# Prediction: the same reaction with every atom four times heavier

Suppose every atom of a molecule became four times as heavy while the forces between the atoms stayed the same. All its vibrations would slow by a factor of 2. Does every reaction rate then halve? For the rate constant below, I predict that it halves at only one pressure.

The molecule is a model with chosen parameters, not a real species. It has three isomers in a chain, A–B–C, with an energy barrier (saddle) between neighbours and none joining A directly to C. Yet $K_{CA}$, the rate constant from A to C, is not zero: a hot molecule can cross both saddles before its next collision with the bath gas. The calculation solves for the populations at each energy, with classical vibrations and collisions that completely redraw the molecule's energy.

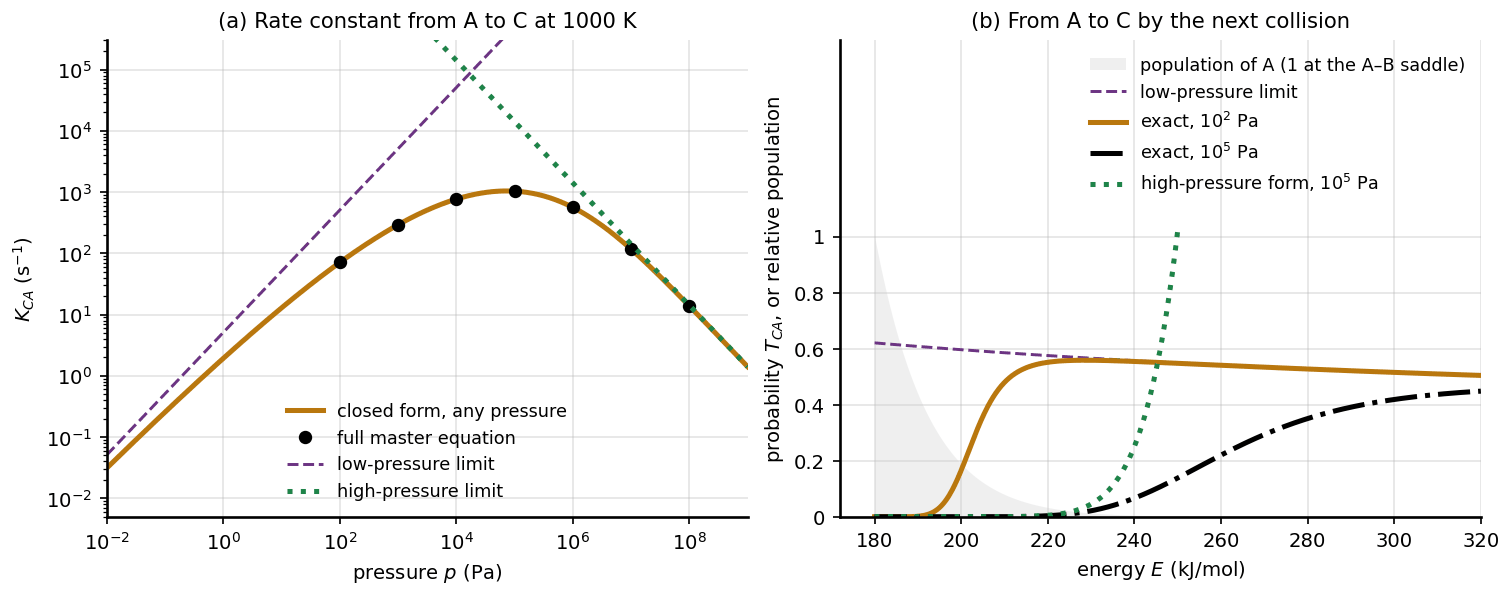

**The argument**

Start with the two straight lines in panel (a).

The purple dashed line should not move. It describes collisions so rare that a hot molecule visits all three wells many times before one arrives. Where it is caught depends on how many states each well offers at that energy, and slower vibrations multiply all three numbers by the same factor. Speed no longer matters.

The green dotted line should drop by a factor of 4. Here collisions are frequent, and the molecule must win two races against the next one: A to B, then B to C. Each crossing is half as fast, so the chance of both is a quarter.

The orange curve must fit between these two behaviours. Only the ratio of crossing rates to collision frequency decides what happens before a collision. Halving the crossing rates is therefore like doubling the pressure, with every process then run at half speed:

$$K_{CA}^{\text{heavy}}(p)=\tfrac12\,K_{CA}(2p).$$

On these logarithmic axes the whole orange curve slides, without changing shape, by a factor of 2 to the left and a factor of 2 down. Its maximum should move from $7.3\times10^4$ to about $3.7\times10^4$ Pa, and from about 1040 to 520 s⁻¹.

**Reading the mass effect from the slope**

If $m$ is the local slope of the orange curve on the logarithmic axes, the sliding rule gives

$$\frac{K_{CA}^{\text{heavy}}}{K_{CA}}\approx 2^{\,m-1}.$$

- At the left edge, $m\approx0.9$: the heavy molecule loses only about 7%.
- Between the dots at $10^2$ and $10^3$ Pa, $m\approx0.6$: it loses about a quarter.
- Near the flat top, $m\approx0$: the rate constant halves.
- At the right edge, $m$ approaches $-1$: it falls almost fourfold.

So the drawn pressure dependence already contains the mass dependence. A measured mass effect for such a step would mean little without the pressure at which it was taken.

**What should change in panel (b)**

The grey population should stay put, because in classical statistics the distribution over energy does not depend on the vibrational frequency when all frequencies change together. The purple dashed line stays too, for the reason given above. The green dotted curve should fall to a quarter of its height at every energy, reaching about 0.26 at 250 kJ/mol instead of about 1.

The solid orange curve should keep its plateau, but its steep rise near 203 kJ/mol should move about 3 kJ/mol to the right. That small shift matters because it cuts into the grey area where the population is still appreciable. It also shows why the mass effect survives at $10^2$ Pa: many of the molecules with enough energy to react lie just above the A–B saddle, where crossing is slower than collision. They have not reached the low-pressure limit, even though the hotter ones have.

**What the prediction assumes**

The collision frequency at each pressure is held fixed. In reality a heavier molecule would move more slowly and collide somewhat less often, which would slide the curve to the right without changing its height. The vibrations are classical, so there is no zero-point energy and no tunnelling. Both can dominate when hydrogen is replaced by deuterium, and the sliding rule should not be used there unamended. No isotopic substitution makes every atom four times heavier; the factor was chosen to make the frequency ratio exactly 2.